# Valley ellipsoids and Herring–Vogt strain shifts

## Result and conventions

**Valley.** An extremum $\mathbf k_0$ of an energy band that touches no other band at $\mathbf k_0$. The point operations that map $\mathbf k_0$ to itself, up to a reciprocal lattice vector, include a proper rotation $R$ by $\varphi=2\pi/N$ about the unit vector $\mathbf n$, with $N\ge3$. In a crystal with screw axes, $R$ is the rotational part of the space-group operation.

**Strain.** $e$ is the symmetric strain tensor, so $e_{xy}$ is half the engineering shear. Lattice vectors $\mathbf a$ become $(1+e)\mathbf a$. Wave vectors of the strained crystal are given in reduced form, $\mathbf k'=(1+e)\mathbf k$, and $\boldsymbol\kappa=\mathbf k'-\mathbf k_0$.

**Stress.** Tension is positive. In cubic axes
$$e_{xx}=S_{11}\sigma_{xx}+S_{12}(\sigma_{yy}+\sigma_{zz}),\qquad 2e_{xy}=S_{44}\sigma_{xy},$$
and cyclically. Energies are electron energies.

**Result.** To second order in $\boldsymbol\kappa$ and first order in $e$:

1. The valley has two masses:
$$E=E_0+\frac{\hbar^2}{2}\left(\frac{\kappa_\parallel^2}{m_l}+\frac{\kappa_\perp^2}{m_t}\right).$$
2. Its extremum shifts by
$$\delta E=\Xi_d\,\mathrm{Tr}\,e+\Xi_u\,\mathbf n\cdot e\cdot\mathbf n .$$
3. A cubic set of equally populated valleys with a common scalar relaxation time has the isotropic conductivity mass
$$\frac{3}{m_c}=\frac1{m_l}+\frac2{m_t}.$$
4. In a cubic crystal, uniaxial stress $X$ gives
$$\Delta\text{ valleys, }X\parallel[001]:\quad E_{[001]}-E_{[100]}=\Xi_u(S_{11}-S_{12})X,$$
$$L\text{ valleys, }X\parallel[111]:\quad E_{[111]}-E_{[\bar111]}=\tfrac49\,\Xi_uS_{44}X .$$

The constants $\Xi_d,\Xi_u$ belong to one set of equivalent valleys. The $\Delta$ and $L$ sets have separate pairs.

## Route 1: invariants of the valley group

**Step 1. The effective Hamiltonian is a scalar.** Include spin and let the crystal have inversion $P$ and time reversal $\Theta$. A diamond crystal keeps $P$ under homogeneous strain: its two identical atoms per cell have an inversion centre at their midpoint. The product $J=P\Theta$ is antiunitary, maps $\mathbf k$ to $\mathbf k$, and has $J^2=-1$ for spin ½. The valley level is thus a pair $|0\rangle,J|0\rangle$.

The effective Hamiltonian $H$ on this pair commutes with $J$. Antiunitarity, $\langle a|b\rangle=\langle Jb|Ja\rangle$, gives
$$\langle0|HJ0\rangle=\langle JHJ0|J0\rangle=\langle HJ^20|J0\rangle=-\langle0|HJ0\rangle=0,$$
and the two diagonal elements are equal. Hence $H=E(\boldsymbol\kappa,e)\,1$. No term in the Pauli matrices survives, and "nondegenerate" means that the level has this twofold degeneracy and no more.

**Step 2. Expansion.** The level is isolated, so $E$ is taken as analytic near $\boldsymbol\kappa=0$, $e=0$:
$$E=E_0+\tfrac12\hbar^2\,\boldsymbol\kappa\cdot W\cdot\boldsymbol\kappa+\sum_{ij}\Xi_{ij}e_{ij}+\boldsymbol\kappa\cdot\mathbf c(e)+\dots$$
Here $W$ and $\Xi$ are real symmetric tensors and $\mathbf c$ is linear in $e$. The term linear in $\boldsymbol\kappa$ alone vanishes at an extremum.

**Step 3. Invariance.** The operation with rotational part $R$ turns the crystal strained by $e$ into the one strained by $ReR^T$, and it keeps the valley. Therefore
$$E(R\boldsymbol\kappa,ReR^T)=E(\boldsymbol\kappa,e).$$
Comparison of coefficients gives $RW=WR$ and $R\,\Xi=\Xi R$.

**Step 4. Lemma.** Let $Q$ be real symmetric with $RQ=QR$ and $N\ge3$.

- From $R\mathbf n=\mathbf n$ follows $R(Q\mathbf n)=Q\mathbf n$. Vectors fixed by $R$ are multiples of $\mathbf n$, so $Q\mathbf n=q_l\mathbf n$.
- Since $Q$ is symmetric, it maps the plane normal to $\mathbf n$ into itself. In that plane $R=\cos\varphi\,1+\sin\varphi\,j$, with
$$j=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad Q=\begin{pmatrix}a&b\\b&d\end{pmatrix}.$$
- For $N\ge3$, $\sin\varphi\ne0$, so $Q$ commutes with $j$:
$$jQ-Qj=\begin{pmatrix}-2b&a-d\\a-d&2b\end{pmatrix}=0\quad\Rightarrow\quad b=0,\;a=d .$$

Thus
$$Q=q_t(1-\mathbf n\mathbf n)+q_l\,\mathbf n\mathbf n .$$
For $N=2$, $\sin\varphi=0$ and this rotation leaves $a,b,d$ free.

**Step 5. Masses and shift.** Apply the lemma to both tensors:
$$W=\frac{1-\mathbf n\mathbf n}{m_t}+\frac{\mathbf n\mathbf n}{m_l},\qquad \Xi=\Xi_d\,1+\Xi_u\,\mathbf n\mathbf n .$$
The first is statement 1. Contracting the second with $e$ gives statement 2 at $\boldsymbol\kappa=0$.

**Step 6. The extremum moves.** With $W$ invertible, the mixed term places the extremum at $\boldsymbol\kappa^*=-W^{-1}\mathbf c/\hbar^2$. The energy changes by
$$-\frac{\mathbf c\cdot W^{-1}\cdot\mathbf c}{2\hbar^2},$$
which is of second order in $e$. Statement 2 therefore holds for the displaced extremum as well.

**Step 7. Valley sum.** For carriers of charge $q$ with relaxation time $\tau$, a valley has the mobility tensor $|q|\tau W$ at a band minimum (electrons) and $-|q|\tau W$ at a maximum (holes). Equal populations average $W$ over the valleys. Opposite valleys have the same $\mathbf n\mathbf n$, so axes suffice:

- $\Delta$: the three axes $\langle100\rangle$ give $\sum\mathbf n\mathbf n=1$.
- $L$: the four axes $\langle111\rangle$ give $\sum\mathbf n\mathbf n=\tfrac43\,1$, because products such as $n_xn_y$ cancel in the sum.

In both cases the average of $\mathbf n\mathbf n$ is $\tfrac13\,1$, hence
$$\frac1{m_c}=\frac23\frac1{m_t}+\frac13\frac1{m_l}.$$
This is statement 3. The same average shows that the mean valley energy shifts by $(\Xi_d+\tfrac13\Xi_u)\mathrm{Tr}\,e$.

**Step 8. Stress along [001].** With $\sigma_{zz}=X$,
$$e_{zz}=S_{11}X,\qquad e_{xx}=e_{yy}=S_{12}X .$$
The $\Xi_d$ term is common, and $\Xi_u(e_{zz}-e_{xx})$ gives the $\Delta$ splitting.

**Step 9. Stress along [111].** Every component is $\sigma_{ij}=X/3$. Then
$$e_{xx}=e_{yy}=e_{zz}=\tfrac13(S_{11}+2S_{12})X\equiv e_0,\qquad e_{xy}=e_{yz}=e_{zx}=\tfrac16S_{44}X .$$
For an $L$ axis,
$$\mathbf n\cdot e\cdot\mathbf n=e_0+\tfrac13S_{44}X\,(n_xn_y+n_yn_z+n_zn_x).$$
The bracket is $1$ for $[111]$ and $-\tfrac13$ for each of the other three axes. The difference of $\mathbf n\cdot e\cdot\mathbf n$ is $\tfrac13\cdot\tfrac43=\tfrac49$ times $S_{44}X$, and multiplying by $\Xi_u$ gives the $L$ splitting.

## Route 2: perturbation theory with selection rules

This route starts from a one-electron Hamiltonian without spin-orbit coupling,
$$H=\frac{p^2}{2m}+V(\mathbf r),$$
with $m$ the free-electron mass. Let $|0\rangle$ be the Bloch state at $\mathbf k_0$, and put $z$ along $\mathbf n$.

**Step 1. Inverse mass as a matrix element.** On states with wave vector $\mathbf k_0$,
$$e^{-i\boldsymbol\kappa\cdot\mathbf r}He^{i\boldsymbol\kappa\cdot\mathbf r}=H+\frac{\hbar}{m}\boldsymbol\kappa\cdot\mathbf p+\frac{\hbar^2\kappa^2}{2m}.$$
Define the reduced resolvent over the other states at $\mathbf k_0$:
$$G=\sum_{s\ne0}\frac{|s\rangle\langle s|}{E_0-E_s}.$$
At the extremum $\langle0|\mathbf p|0\rangle=0$. Second-order perturbation theory gives $E=E_0+\tfrac12\hbar^2\boldsymbol\kappa\cdot W\cdot\boldsymbol\kappa$, with
$$W_{ij}=\frac{\delta_{ij}}m+\frac2{m^2}\,\mathrm{Re}\,A_{ij},\qquad A_{ij}=\langle0|p_iGp_j|0\rangle .$$

**Step 2. Selection rule.** Let $T$ be the unitary operator of the space-group operation, $(T\psi)(\mathbf r)=\psi(R^{-1}(\mathbf r-\mathbf t))$. The state is nondegenerate, so $T|0\rangle=\lambda|0\rangle$ with $|\lambda|=1$. Also $TGT^{-1}=G$, and with $p_+=p_x+ip_y$,
$$Tp_+T^{-1}=\omega p_+,\qquad Tp_zT^{-1}=p_z,\qquad \omega=e^{-2\pi i/N}.$$
Inserting $T^{-1}T$ between the factors yields
$$\langle p_+Gp_+\rangle=\omega^2\langle p_+Gp_+\rangle,\qquad\langle p_+Gp_z\rangle=\omega\langle p_+Gp_z\rangle,\qquad\langle p_zGp_+\rangle=\omega\langle p_zGp_+\rangle .$$
For $N\ge3$ neither $\omega$ nor $\omega^2$ equals 1, and all three vanish.

**Step 3. Two masses.** $A$ is a Hermitian matrix. The first zero reads
$$A_{xx}-A_{yy}+2i\,\mathrm{Re}\,A_{xy}=0,$$
so $A_{xx}=A_{yy}$ and $\mathrm{Re}\,A_{xy}=0$. The others read $A_{xz}+iA_{yz}=0$ and $A_{zx}+iA_{zy}=0$. The conjugate of the former is $A_{zx}-iA_{zy}=0$, hence $A_{zx}=A_{zy}=0$. What remains is
$$\frac1{m_l}=\frac1m+\frac2{m^2}\langle p_zGp_z\rangle,\qquad\frac1{m_t}=\frac1m+\frac2{m^2}\langle p_xGp_x\rangle .$$
States above $E_0$ lower the inverse masses and states below raise them, by the sign of $E_0-E_s$.

**Step 4. Strain operator.** Substitute $\mathbf r=(1+e)\mathbf r'$, so $\mathbf p=(1+e)^{-1}\mathbf p'$. To first order
$$\frac{p^2}{2m}=\frac{p'^2}{2m}-\frac1m\sum_{ij}e_{ij}p'_ip'_j,\qquad V_e\big((1+e)\mathbf r'\big)=V(\mathbf r')+\sum_{ij}e_{ij}V_{ij}(\mathbf r').$$
In $\mathbf r'$ the potential has the unstrained period, which makes perturbation theory at fixed $\mathbf k'$ possible. The functions $V_{ij}=V_{ji}$ contain the linear response of the potential, including the relative displacement of sublattices. The perturbation is
$$\sum_{ij}e_{ij}D_{ij},\qquad D_{ij}=-\frac{p'_ip'_j}{m}+V_{ij}(\mathbf r').$$

**Step 5. Shift.** The potential of the crystal strained by $ReR^T$ is the transformed potential of the crystal strained by $e$. Hence $D$ transforms as a tensor:
$$T(D_{xx}-D_{yy}+2iD_{xy})T^{-1}=\omega^2(D_{xx}-D_{yy}+2iD_{xy}),$$
$$T(D_{xz}+iD_{yz})T^{-1}=\omega(D_{xz}+iD_{yz}).$$
Their expectation values in $|0\rangle$ vanish. Since each $D_{ij}$ is Hermitian, real and imaginary parts vanish separately. First-order perturbation theory leaves
$$\delta E=\langle D_{xx}\rangle(e_{xx}+e_{yy})+\langle D_{zz}\rangle e_{zz}=\Xi_d\,\mathrm{Tr}\,e+\Xi_u\,e_{zz},$$
$$\Xi_d=\langle D_{xx}\rangle,\qquad\Xi_u=\langle D_{zz}-D_{xx}\rangle .$$
A shift $u\,\mathrm{Tr}\,e$ of the potential zero changes $\Xi_d$ by $u$ and leaves $\Xi_u$ unchanged.

The mixed second-order term is linear in $\boldsymbol\kappa$ and in $e$. Completing the square with an invertible $W$ turns it into an energy of order $e^2$, so $\delta E$ is also the shift of the displaced extremum.

**Step 6. Conductivity mass by a trace.** The valley average $\overline W$ commutes with all rotations of the cubic group. Vectors form an irreducible representation of that group, so Schur's lemma gives $\overline W=1/m_c$ times the unit matrix. Every valley has the same $\mathrm{Tr}\,W$. Taking the trace,
$$\frac3{m_c}=\mathrm{Tr}\,W=\frac1{m_l}+\frac2{m_t}.$$

**Step 7. Splittings by symmetry channel.** Hooke's law separates into
$$e_{xx}-e_{yy}=(S_{11}-S_{12})(\sigma_{xx}-\sigma_{yy}),\qquad e_{xy}=\tfrac12S_{44}\sigma_{xy},$$
and cyclically. Take two valleys $\mathbf n,\mathbf n'$ of one set.

- $\Delta$ valleys compare diagonal elements:
$$\delta E-\delta E'=\Xi_u(S_{11}-S_{12})(\mathbf n\cdot\sigma\cdot\mathbf n-\mathbf n'\cdot\sigma\cdot\mathbf n').$$
- For $L$ valleys $n_x^2=n_y^2=n_z^2=\tfrac13$, so diagonal elements cancel:
$$\delta E-\delta E'=\tfrac12\Xi_uS_{44}(\mathbf n\cdot\sigma\cdot\mathbf n-\mathbf n'\cdot\sigma\cdot\mathbf n').$$

For stress $X$ along the unit vector $\mathbf s$, $\mathbf n\cdot\sigma\cdot\mathbf n=X(\mathbf n\cdot\mathbf s)^2$. The $\Delta$ case with $\mathbf s\parallel[001]$ has $1-0=1$. The $L$ case with $\mathbf s\parallel[111]$ has $1-\tfrac19=\tfrac89$, and half of that is $\tfrac49$. Both splittings of statement 4 follow. The same formulas show that $[111]$ stress leaves the $\Delta$ set unsplit and $[001]$ stress leaves the $L$ set unsplit.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Starting point | analytic band energy $E(\boldsymbol\kappa,e)$ | one-electron $H$ with local potential |
| Spin | included; needs inversion and time reversal | spin-orbit coupling left out |
| Use of $N\ge3$ | $\sin\varphi\ne0$ | $\omega\ne1$, $\omega^2\ne1$ |
| Strain enters through | covariance of $E$ | potential differentiable in $e$ |
| Constants | four free parameters | four matrix elements |

Both routes assume an isolated level, homogeneous strain, an invertible $W$, and truncation at orders $\kappa^2$ and $e$. Statement 3 adds cubic symmetry, equal populations and a common scalar $\tau$. Statement 4 adds linear cubic elasticity.

## Strained Si on relaxed Si$_{1-x}$Ge$_x$

**Model.** A Si layer lies coherently on a relaxed (001) substrate with $x=$ 0.3. Its conduction minima are taken on the six $\Delta$ directions. The in-plane strain is modelled as $e_\parallel=fx$ with an assumed mismatch coefficient $f=$ 0.04, so $e_\parallel=$ 1.20 %. Further assumed parameters are $\Xi_u=$ 9 eV, $m_l=$ 0.9 $m$ and $m_t=$ 0.2 $m$. The energies and masses below are the model's.

The elastic constants are compiled values (Oses 2018): $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa, $C_{44}=$ 79.51 GPa.

**Strain.** The free surface requires $\sigma_{zz}=2C_{12}e_\parallel+C_{11}e_\perp=0$, so
$$e_\perp=-\frac{2C_{12}}{C_{11}}e_\parallel ,$$
which is −0.926 %.

**Splitting.** With $\mathbf n\cdot e\cdot\mathbf n=e_\perp$ for the $[001]$ pair and $e_\parallel$ for the other four valleys,
$$\delta\equiv E_{[100]}-E_{[001]}=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)e_\parallel ,$$
which is 191 meV. Measured from the mean of the six valleys:

| Valleys | Shift | Value (meV) |
|---|---|---|
| $[001]$ pair | $-\tfrac23\delta$ | −128 |
| $[100]$ and $[010]$ pairs | $+\tfrac13\delta$ | 63.8 |

**Link to uniaxial stress.** The film stress is $\sigma=X_b(1-\mathbf z\mathbf z)$, with
$$X_b=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e_\parallel ,$$
here 2.16 GPa. The isotropic part splits nothing. The rest is uniaxial stress $X=-X_b$ along $[001]$. With $S_{11}-S_{12}=1/(C_{11}-C_{12})$, statement 4 gives $\delta=\Xi_uX_b/(C_{11}-C_{12})$. Since
$$C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}},$$
this equals the $\delta$ found from the strain.

**In-plane mass.** Let the electrons be nondegenerate at $T=$ 300 K, with equal masses and hence equal densities of states in all valleys. The $[001]$ pair holds the fraction
$$f_z=\frac1{1+2e^{-\delta/k_BT}},$$
which is 0.9988. For a field along $[100]$ and a common $\tau$,
$$\frac1{m_\parallel}=\frac{f_z}{m_t}+\frac{1-f_z}{2}\left(\frac1{m_l}+\frac1{m_t}\right).$$
This gives $m_\parallel=$ 0.2001 $m$. The unstrained valley sum gives $m_c=$ 0.2700 $m$. At equal $\tau$ the strain raises the in-plane mobility by the factor $m_c/m_\parallel=$ 1.35.

The in-plane mass step is plotted as $m_\parallel$ against the substrate composition $x$ at 300 K and 150 K, with $\Xi_u=$ 9 eV, $f=$ 0.04, $m_l=$ 0.9 $m$, $m_t=$ 0.2 $m$ and the elastic constants held fixed. The mass falls from $m_c$ at $x=0$ towards $m_t$ as the $[001]$ pair collects the electrons, and it does so at smaller $x$ when the crystal is colder. At 300 K most of the drop is already reached at $x=$ 0.15, so further strain lowers the mass only slightly.

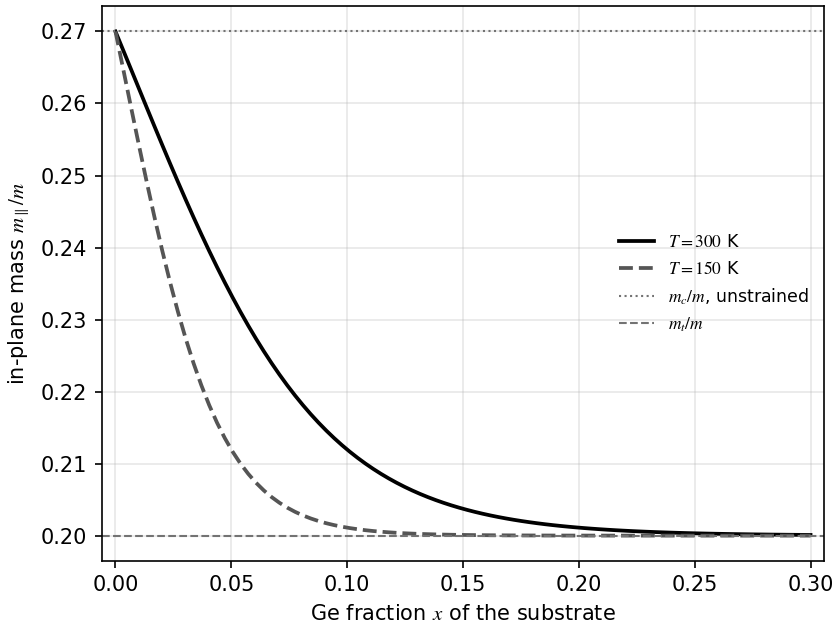

**Uniaxial comparison.** For a tension of 1 GPa and the same elastic constants, the $\Delta$ splitting under $[001]$ stress is 88.5 meV. An $L$ set with an assumed $\Xi_u=$ 16 eV splits under $[111]$ stress by 89.4 meV, from $S_{44}=1/C_{44}$. In both cases the valleys along the tension axis lie higher. Biaxial tension acts as compression along $[001]$ and puts the $[001]$ pair lowest.